# Adiabatic fast passage and its Landau–Zener inversion efficiency

Adiabatic fast passage inverts a magnetisation by sweeping the frequency of a drive through resonance. This page derives the transverse signal during the sweep, the inversion after it, and the window of sweep rates set by the drive strength and by dephasing. It ends with a chirped microwave pulse applied to a model of nitrogen-vacancy (NV) centres in diamond.

## 1. Premises and conventions

All frequencies are angular frequencies unless they are divided by $2\pi$. A dot denotes a time derivative, and $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices.

1. The sample consists of identical, independent two-level systems with splitting $\hbar\omega_0$. The lower level has $\sigma_z=+1$.
2. The magnetisation $\mathbf M$ is a fixed multiple of $\langle\boldsymbol\sigma\rangle$. For two levels taken from a larger spin, $M_z$ stands for their population difference and $M_x,M_y$ for their coherence.
3. The drive is circularly polarised, with constant Rabi frequency $\omega_1>0$, phase $\phi(t)$ and instantaneous frequency $\omega=\dot\phi$.
4. The detuning is linear in time, $\Delta=\omega-\omega_0=Rt$, with sweep rate $R>0$. The sweep runs from $t=-\infty$ to $+\infty$, except in Section 4.
5. At the start $\mathbf M=M_0\hat{\mathbf z}$. There is no relaxation until Section 5 adds it.

The laboratory Hamiltonian is

$$H_{\rm lab}=-\frac{\hbar\omega_0}{2}\sigma_z+\frac{\hbar\omega_1}{2}\left(\sigma_x\cos\phi-\sigma_y\sin\phi\right).\tag{1}$$

Write the state as $\psi_{\rm lab}=V\psi$ with $V=e^{i\phi\sigma_z/2}$. Then $\psi$ evolves under $H=V^\dagger H_{\rm lab}V-i\hbar V^\dagger\dot V$. The first term turns the bracket in (1) into $\sigma_x$, and the second equals $\hbar\omega\sigma_z/2$. In this rotating frame

$$H=\frac{\hbar}{2}\left(\Delta\,\sigma_z+\omega_1\sigma_x\right).\tag{2}$$

Because $V$ commutes with $\sigma_z$, the component $M_z$ is the same in both frames. From here on $M_x$ and $M_y$ refer to the rotating frame.

The equation of motion $d\langle\boldsymbol\sigma\rangle/dt=(i/\hbar)\langle[H,\boldsymbol\sigma]\rangle$, with $[\sigma_x,\sigma_y]=2i\sigma_z$ and its cyclic permutations, gives

$$\dot{\mathbf M}=\boldsymbol\Omega\times\mathbf M,\qquad \boldsymbol\Omega=(\omega_1,0,\Delta),\qquad \Omega=\sqrt{\omega_1^2+\Delta^2}.\tag{3}$$

This is classical precession about the effective field $\boldsymbol\Omega$. We define the **inversion efficiency** as $\eta=-M_z/M_0$ at the end of the sweep, so that $\eta=1$ is complete inversion and $\eta=-1$ is no change.

## 2. Adiabatic following and the transverse signal

Let $\theta$ be the angle between $\boldsymbol\Omega$ and the $z$ axis, so that $\sin\theta=\omega_1/\Omega$ and $\cos\theta=\Delta/\Omega$. During the sweep $\theta$ falls from $\pi$ to $0$. Differentiating $\cot\theta=Rt/\omega_1$ gives

$$\dot\theta=-\frac{\omega_1R}{\Omega^2}=-\frac{R}{\omega_1}\sin^2\theta.\tag{4}$$

Introduce axes that turn with the effective field:

$$\mathbf e_1=(\cos\theta,0,-\sin\theta),\qquad \mathbf e_2=(0,1,0),\qquad \mathbf e_3=(\sin\theta,0,\cos\theta).$$

They obey $\dot{\mathbf e}_1=-\dot\theta\,\mathbf e_3$ and $\dot{\mathbf e}_3=\dot\theta\,\mathbf e_1$. For the components $M_j=\mathbf M\cdot\mathbf e_j$, Eq. (3) becomes

$$\dot M_1=-\Omega M_2-\dot\theta M_3,\qquad \dot M_2=\Omega M_1,\qquad \dot M_3=\dot\theta M_1.\tag{5}$$

Two rates appear: the precession rate $\Omega$ and the turning rate $|\dot\theta|$. Their ratio $|\dot\theta|/\Omega=\omega_1R/\Omega^3$ is largest at resonance, where it equals $1/Q$ with

$$Q=\frac{\omega_1^2}{R}.\tag{6}$$

The passage is called **adiabatic** when $Q\gg1$. At zeroth order in $1/Q$ the terms in $\dot\theta$ drop out of (5). Then $M_3$ is constant and $(M_1,M_2)$ rotates at the rate $\Omega$ with constant length.

At the start $\mathbf e_3=-\hat{\mathbf z}$, so $M_3=-M_0$ and $M_1=M_2=0$. The magnetisation therefore stays antiparallel to the effective field, $\mathbf M=-M_0\mathbf e_3$:

$$M_x=-M_0\frac{\omega_1}{\sqrt{\omega_1^2+\Delta^2}},\qquad M_z=-M_0\frac{\Delta}{\sqrt{\omega_1^2+\Delta^2}}.\tag{7}$$

The longitudinal component runs from $+M_0$ to $-M_0$. The transverse signal has the magnitude $M_0\omega_1/\sqrt{\omega_1^2+\Delta^2}$ and lies along the axis of the drive. It reaches $M_0$ at resonance and half that value at $\Delta=\pm\sqrt3\,\omega_1$, so its full width at half maximum is $2\sqrt3\,\omega_1$.

At first order in $1/Q$, the non-oscillating solution of (5) has $M_1=0$ and $\Omega M_2=-\dot\theta M_3$. This adds a component in quadrature with the drive, $M_y=-M_0\,\omega_1R/\Omega^3$, whose peak magnitude is $M_0/Q$.

## 3. The inversion at any sweep rate

The initial density matrix is a combination of the unit matrix and the projector on the lower level. The unit matrix does not evolve and carries no magnetisation. Hence $\mathbf M=M_0\langle\boldsymbol\sigma\rangle$, with the expectation value taken in the pure state that starts in the lower level, and it suffices to solve the Schrödinger equation for that state.

### Step 1: reduce the problem to one equation

Let $a$ and $b$ be the amplitudes of the lower and upper level. Define $\tau=\sqrt R\,t$ and $\kappa=Q/4$, and let a prime denote $d/d\tau$. The Hamiltonian (2) gives

$$ia'=\frac{\tau}{2}a+\sqrt\kappa\,b,\qquad ib'=\sqrt\kappa\,a-\frac{\tau}{2}b.$$

Remove a common phase by writing $a=e^{-i\tau^2/4}A$ and $b=e^{-i\tau^2/4}C$. The populations are then $|A|^2$ and $|C|^2$, and

$$iA'=\sqrt\kappa\,C,\qquad iC'=\sqrt\kappa\,A-\tau C.\tag{8}$$

The second equation gives $A=(iC'+\tau C)/\sqrt\kappa$. Inserting this into the first leaves

$$C''-i\tau C'+(\kappa-i)\,C=0.\tag{9}$$

### Step 2: solve it by an integral

With $\zeta=e^{i\pi/4}$, consider

$$C(\tau)=\int_0^\infty f\,du,\qquad f=u^{i\kappa}\exp\!\left(-\frac{u^2}{2}+\zeta\tau u\right).\tag{10}$$

The Gaussian factor makes the integral converge and permits differentiation under the integral sign. Each derivative with respect to $\tau$ brings down a factor $\zeta u$, and $\zeta^2=i$. The left side of (9) is therefore the integral of

$$\left(iu^2-i\zeta\tau u+\kappa-i\right)f=-i\,\frac{\partial(uf)}{\partial u}.$$

The product $uf$ vanishes at $u=0$ and at infinity, so (10) solves (9). This solution is not normalised. Its norm $N=|A|^2+|C|^2$ is constant because $H$ is Hermitian.

### Step 3: evaluate it long before resonance

For $\tau<0$ substitute $u=v/|\tau|$:

$$C=|\tau|^{-1-i\kappa}\int_0^\infty v^{i\kappa}\exp\!\left(-\zeta v-\frac{v^2}{2\tau^2}\right)dv.$$

The modulus of the integrand is at most $e^{-v/\sqrt2}$. By dominated convergence, as $\tau\to-\infty$ the integral tends to Euler's integral $\Gamma(1+i\kappa)\,\zeta^{-1-i\kappa}$.

Thus $C$ vanishes as $1/|\tau|$, and the solution starts in the lower level. The solution orthogonal to it starts in the upper level, so (10) is the required one up to a constant factor.

The same substitution shows that $C'$ vanishes as $1/\tau^2$. Consequently $|A|^2$ has the same limit as $|\tau C|^2/\kappa$. Using $|\zeta^{-1-i\kappa}|=e^{\pi\kappa/4}$ and the identity $|\Gamma(1+i\kappa)|^2=\pi\kappa/\sinh\pi\kappa$ for real $\kappa$, we obtain

$$N=\lim_{\tau\to-\infty}|A|^2=\frac{\pi\,e^{\pi\kappa/2}}{\sinh\pi\kappa}.\tag{11}$$

### Step 4: evaluate it long after resonance

For $\tau>0$ complete the square in the exponent:

$$-\frac{u^2}{2}+\zeta\tau u=-\frac{(u-\zeta\tau)^2}{2}+\frac{i\tau^2}{2}.$$

There is a saddle point at $u=\zeta\tau$. In the first quadrant $f$ is analytic, $|u^{i\kappa}|=e^{-\kappa\arg u}\le1$, and $f$ decays as $\operatorname{Re}u\to\infty$ at bounded $\operatorname{Im}u$. Cauchy's theorem lets us replace the real axis by a path with two legs.

The first leg is $u=iy$ with $0\le y\le\tau/\sqrt2$. On it the real part of the exponent is $y^2/2-\tau y/\sqrt2$, which is at most $-\tau y/(2\sqrt2)$. This leg contributes at most $2\sqrt2/\tau$ in modulus and vanishes in the limit.

The second leg runs horizontally through the saddle point, $u=\zeta\tau+x$ with $x\ge-\tau/\sqrt2$. It contributes

$$e^{i\tau^2/2}\,(\zeta\tau)^{i\kappa}\int_{-\tau/\sqrt2}^{\infty}\left(1+\frac{x}{\zeta\tau}\right)^{i\kappa}e^{-x^2/2}\,dx.$$

The power under the integral is bounded and tends to 1 at fixed $x$, so the integral tends to $\sqrt{2\pi}$. The prefactor has the modulus $e^{-\pi\kappa/4}$. Hence

$$\lim_{\tau\to+\infty}|C|^2=2\pi\,e^{-\pi\kappa/2}.\tag{12}$$

### Step 5: form the ratio

The final population of the upper level is (12) divided by (11):

$$2e^{-\pi\kappa}\sinh\pi\kappa=1-e^{-2\pi\kappa}.$$

The probability of remaining in the lower level is therefore $P=e^{-2\pi\kappa}=e^{-\pi Q/2}$, the Landau–Zener probability. The final magnetisation is $M_0[P-(1-P)]$, that is,

$$\boxed{M_z=-M_0\left[1-2\exp\!\left(-\frac{\pi\omega_1^2}{2R}\right)\right],\qquad \eta=1-2e^{-\pi Q/2}.}\tag{13}$$

Under premises 1–5 this holds for every $Q>0$. It has four consequences.

- For $Q\to0$ the magnetisation is unchanged. For $Q\to\infty$ it is inverted, in agreement with (7).
- The loss $2e^{-\pi Q/2}$ falls faster than any power of $1/Q$, so it appears at no order of the expansion begun in Section 2.
- The efficiency rises monotonically with $Q$. A target $\eta_0$ is met by every drive strength with $Q\ge(2/\pi)\ln[2/(1-\eta_0)]$. For $\eta_0$ = 0.99 the threshold is $Q$ = 3.37.
- The replacement $(a,b)\to(a^*,-b^*)$ maps a solution for $\Delta$ to a solution for $-\Delta$. A downward sweep therefore gives the same $\eta$, with $|R|$ in place of $R$, and the opposite sign of $M_x$.

## 4. A sweep of finite span

Now let the drive be switched on abruptly at $\Delta=-W$ and off at $\Delta=+W$. The pulse lasts $2W/R$ and ends at $\tau_W=W/\sqrt R$.

Eliminating $C$ from (8) gives $A''-i\tau A'+\kappa A=0$. In the variable $z=i\tau^2/2$ this is Kummer's equation,

$$z\frac{d^2A}{dz^2}+\left(\frac12-z\right)\frac{dA}{dz}-\frac{i\kappa}{2}A=0.$$

The solution with $A=1$ and $C=0$ at $\tau=0$ is the confluent hypergeometric function $A={}_1F_1(i\kappa/2;\,1/2;\,z)$. It is even in $\tau$, so $C=iA'/\sqrt\kappa$ is odd. Call the corresponding amplitudes $a=\alpha(\tau)$ and $b=\beta(\tau)$; they are also even and odd, respectively.

Since $H$ is Hermitian and traceless, the propagator from $0$ to $\tau$ is unitary with unit determinant:

$$U(\tau)=\begin{pmatrix}\alpha&-\beta^*\\ \beta&\alpha^*\end{pmatrix}.$$

The whole pulse is described by $U(\tau_W)\,U^\dagger(-\tau_W)$. By the parities of $\alpha$ and $\beta$, its upper left element is $|\alpha|^2-|\beta|^2=2|\alpha|^2-1$, evaluated at $\tau_W$. The square of this element is the probability of remaining in the lower level, so

$$\eta_W=1-2\left[\,2\left|{}_1F_1\!\left(\frac{iQ}{8};\frac12;\frac{iW^2}{2R}\right)\right|^2-1\right]^2.\tag{14}$$

For $W\to\infty$ at fixed $R$, this tends to (13).

For $Q\to\infty$ at fixed $W/\omega_1$, the result follows from Section 2. Put $\tan\epsilon=\omega_1/W$, so that $\theta$ runs from $\pi-\epsilon$ to $\epsilon$. The initial components are $M_3=-M_0\cos\epsilon$ and $M_1=-M_0\sin\epsilon$. The first is conserved, while the second precesses through the angle $\Phi=\int\Omega\,dt$ and ends as $-M_0\sin\epsilon\cos\Phi$. The final projection $M_z=M_3\cos\epsilon-M_1\sin\epsilon$ gives

$$\eta_W\to\cos^2\epsilon-\sin^2\epsilon\,\cos\Phi\;\ge\;1-\frac{2\omega_1^2}{\omega_1^2+W^2}.\tag{15}$$

An adiabatic pulse therefore inverts for every value of $\Phi$ when $W\gg\omega_1$.

## 5. Dephasing and the meaning of "fast"

Return to the infinite sweep and add a premise: $M_x$ and $M_y$ decay at a constant rate $1/T_2$ that is independent of the drive, while $M_z$ does not relax. These are the Bloch equations with $1/T_1=0$. Equation (3) gains the term $-(M_x,M_y,0)/T_2$, and projecting it on the turning axes changes (5) to

$$\begin{aligned}\dot M_1&=-\Omega M_2-\dot\theta M_3-M_x\cos\theta/T_2,\\ \dot M_2&=\Omega M_1-M_2/T_2,\\ \dot M_3&=\dot\theta M_1-M_x\sin\theta/T_2,\end{aligned}\tag{16}$$

where $M_x=M_1\cos\theta+M_3\sin\theta$.

Take both $1/Q$ and $1/(\omega_1T_2)$ as small, and follow the non-oscillating solution. The first equation gives

$$M_2=-\left(\dot\theta+\frac{\sin\theta\cos\theta}{T_2}\right)\frac{M_3}{\Omega},$$

which is of first order in the small parameters. The second gives $M_1=(\dot M_2+M_2/T_2)/\Omega$, which is of second order. To leading order the third equation is then

$$\dot M_3=-\frac{\sin^2\theta}{T_2}\,M_3.$$

Dividing by (4) turns it into $dM_3/d\theta=\omega_1M_3/(RT_2)$. Integration from $\theta=\pi$, where $M_3=-M_0$, yields

$$M_3=-M_0\exp\!\left[-\frac{\omega_1(\pi-\theta)}{RT_2}\right].\tag{17}$$

Both components in (7) are multiplied by this exponential. At the end of the sweep $\theta=0$, and the efficiency of an adiabatic passage with dephasing is

$$\eta_T=\exp\!\left(-\frac{\pi\omega_1}{RT_2}\right)=\exp\!\left(-\frac{\pi Q}{\omega_1T_2}\right).\tag{18}$$

The magnetisation thus dephases for an effective time $\int\sin^2\theta\,dt=\pi\omega_1/R$, which is finite even for an infinite sweep. The passage is called **fast** when this time is much shorter than $T_2$. It is both adiabatic and fast when

$$\boxed{\frac{\omega_1}{T_2}\ll R\ll\omega_1^2.}\tag{19}$$

Such a window exists if $\omega_1T_2\gg1$.

To choose a rate inside the window, we define an estimate of the total loss $1-\eta$ as the sum of the loss in (13) and the leading term of the loss in (18):

$$L(Q)=2e^{-\pi Q/2}+\frac{\pi Q}{\omega_1T_2}.\tag{20}$$

Its derivative vanishes where $e^{-\pi Q/2}=1/(\omega_1T_2)$, and its second derivative is positive. The minimum is therefore

$$Q_*=\frac2\pi\ln(\omega_1T_2),\qquad R_*=\frac{\omega_1^2}{Q_*},\qquad L_*=\frac{2\left[1+\ln(\omega_1T_2)\right]}{\omega_1T_2}.\tag{21}$$

## 6. Illustration: chirped inversion of model NV centres

We model the NV centres as identical spins $S=1$ with a common axis $z$, prepared in the state $m=0$. The assumed parameters are a zero-field splitting $D/2\pi$ = 3 GHz, an isotropic g factor $g$ = 2 and a dephasing time $T_2$ = 10 µs, with $1/T_1=0$. All numbers below belong to this model.

A static field $B_0$ = 10 mT lies along $z$. A circularly polarised microwave field of amplitude $B_1$ = 0.25 mT rotates in the $xy$ plane. With $\gamma=g\mu_B/\hbar$ and dimensionless spin operators,

$$H_{\rm lab}/\hbar=DS_z^2+\gamma B_0S_z+\gamma B_1\left(S_x\cos\phi+S_y\sin\phi\right).$$

The transformation $\psi_{\rm lab}=e^{-i\phi S_z}\psi$ turns this into $DS_z^2+(\gamma B_0-\omega)S_z+\gamma B_1S_x$. The transition from $m=0$ to $m=+1$ lies at $\omega_0=D+\gamma B_0$, and the nonzero elements of $S_x$ equal $1/\sqrt2$. In the basis $m=+1,0,-1$,

$$\frac H\hbar=\begin{pmatrix}-\Delta&\omega_1/2&0\\ \omega_1/2&0&\omega_1/2\\ 0&\omega_1/2&2D+\Delta\end{pmatrix},\qquad \omega_1=\sqrt2\,\gamma B_1.\tag{22}$$

The parameters give $\omega_0/2\pi$ = 3.28 GHz and $\omega_1/2\pi$ = 9.90 MHz. The chirp has a half-span $W/2\pi$ = 200 MHz.

During the chirp the level $m=-1$ stays at least $2D-W$ above $m=0$. By first-order perturbation theory its admixture to $m=0$ has a weight of at most $[\omega_1/(4D-2W)]^2$ = 7.3 × 10⁻⁷, and we omit this level as a further premise. The remaining block, in the order $m=0,+1$, is (2) plus a multiple of the unit matrix. The results above therefore apply, with $M_z/M_0$ equal to the population of $m=0$ minus that of $m=+1$.

Here $\omega_1T_2$ = 622. The limits of the window (19), expressed as $R/2\pi$, are 0.990 MHz/µs and 615 MHz/µs. Equation (21) gives $Q_*$ = 4.10.

The table compares the infinite sweep without dephasing (13), the finite sweep without dephasing (14) and the adiabatic infinite sweep with dephasing (18). The last is left out of the first row, which does not meet its premise of large $Q$.

| $Q$ | $R/2\pi$ (MHz/µs) | $2W/R$ (µs) | $\eta$, Eq. (13) | $\eta_W$, Eq. (14) | $\eta_T$, Eq. (18) |
|---|---|---|---|---|---|
| 1 | 615 | 0.650 | 0.5842 | 0.5234 | – |
| 4.10 | 150 | 2.66 | 0.9968 | 0.9999 | 0.980 |
| 10 | 61.5 | 6.50 | 1.0000 | 0.9990 | 0.951 |
| 30 | 20.5 | 19.5 | 1.0000 | 0.9953 | 0.859 |

For this span the lower bound in (15) is 0.9951, and the slowest chirp satisfies it. Both extremes of the table fall short of the estimate $1-L_*$ = 0.976: the fastest chirp through non-adiabatic transitions, the slowest through dephasing.

The efficiency without dephasing (13) is compared in the figure with the efficiency with dephasing (18), which holds only for $Q\gg1$, both for the infinite sweep at $\omega_1T_2$ = 622. The first rises steeply near $Q=1$ and the second falls near $Q=\omega_1T_2$, the two limits of the window (19). Both are close to 1 only well inside these limits, and the optimum $Q_*$ = 4.10 lies near the fast end of the window because the non-adiabatic loss falls exponentially with $Q$.

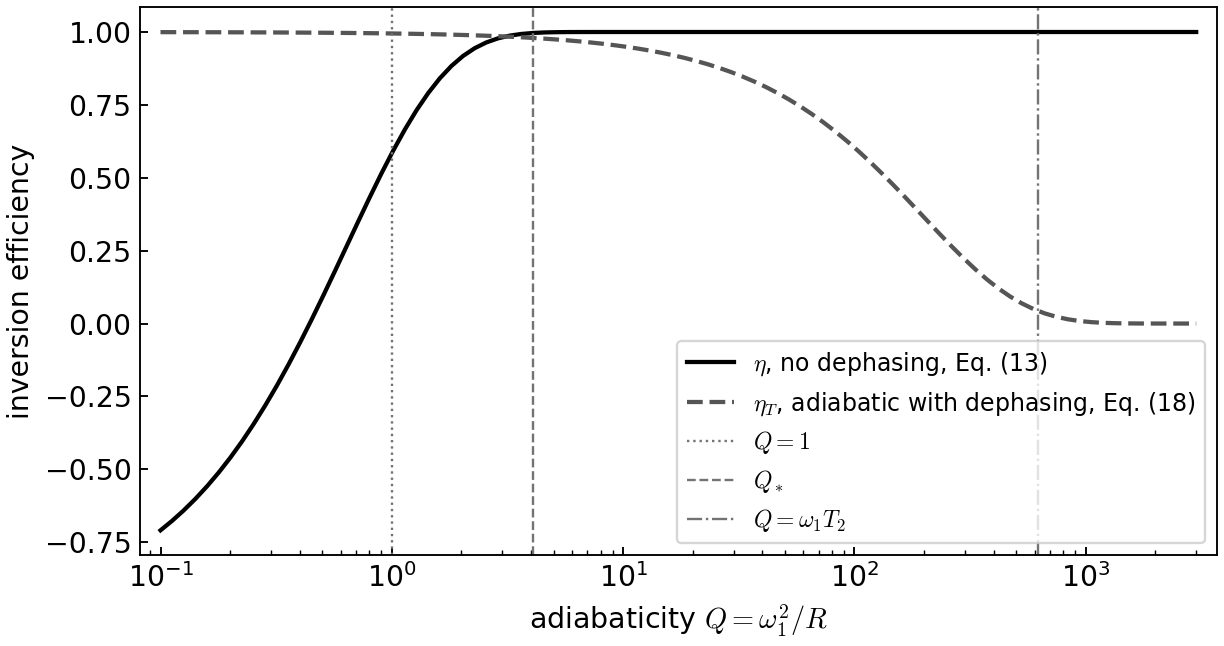

At the rate $R_*/2\pi$ = 150 MHz/µs, the transverse signal (7) has a full width at half maximum of 34.3 MHz, which the chirp crosses in 228 ns. The estimated loss (20) consists of 0.0032 from non-adiabatic transitions and 0.021 from dephasing. In the infinite-span estimate, the chirp transfers a fraction $1-L_*/2$ = 0.988 of the model centres from $m=0$ to $m=+1$.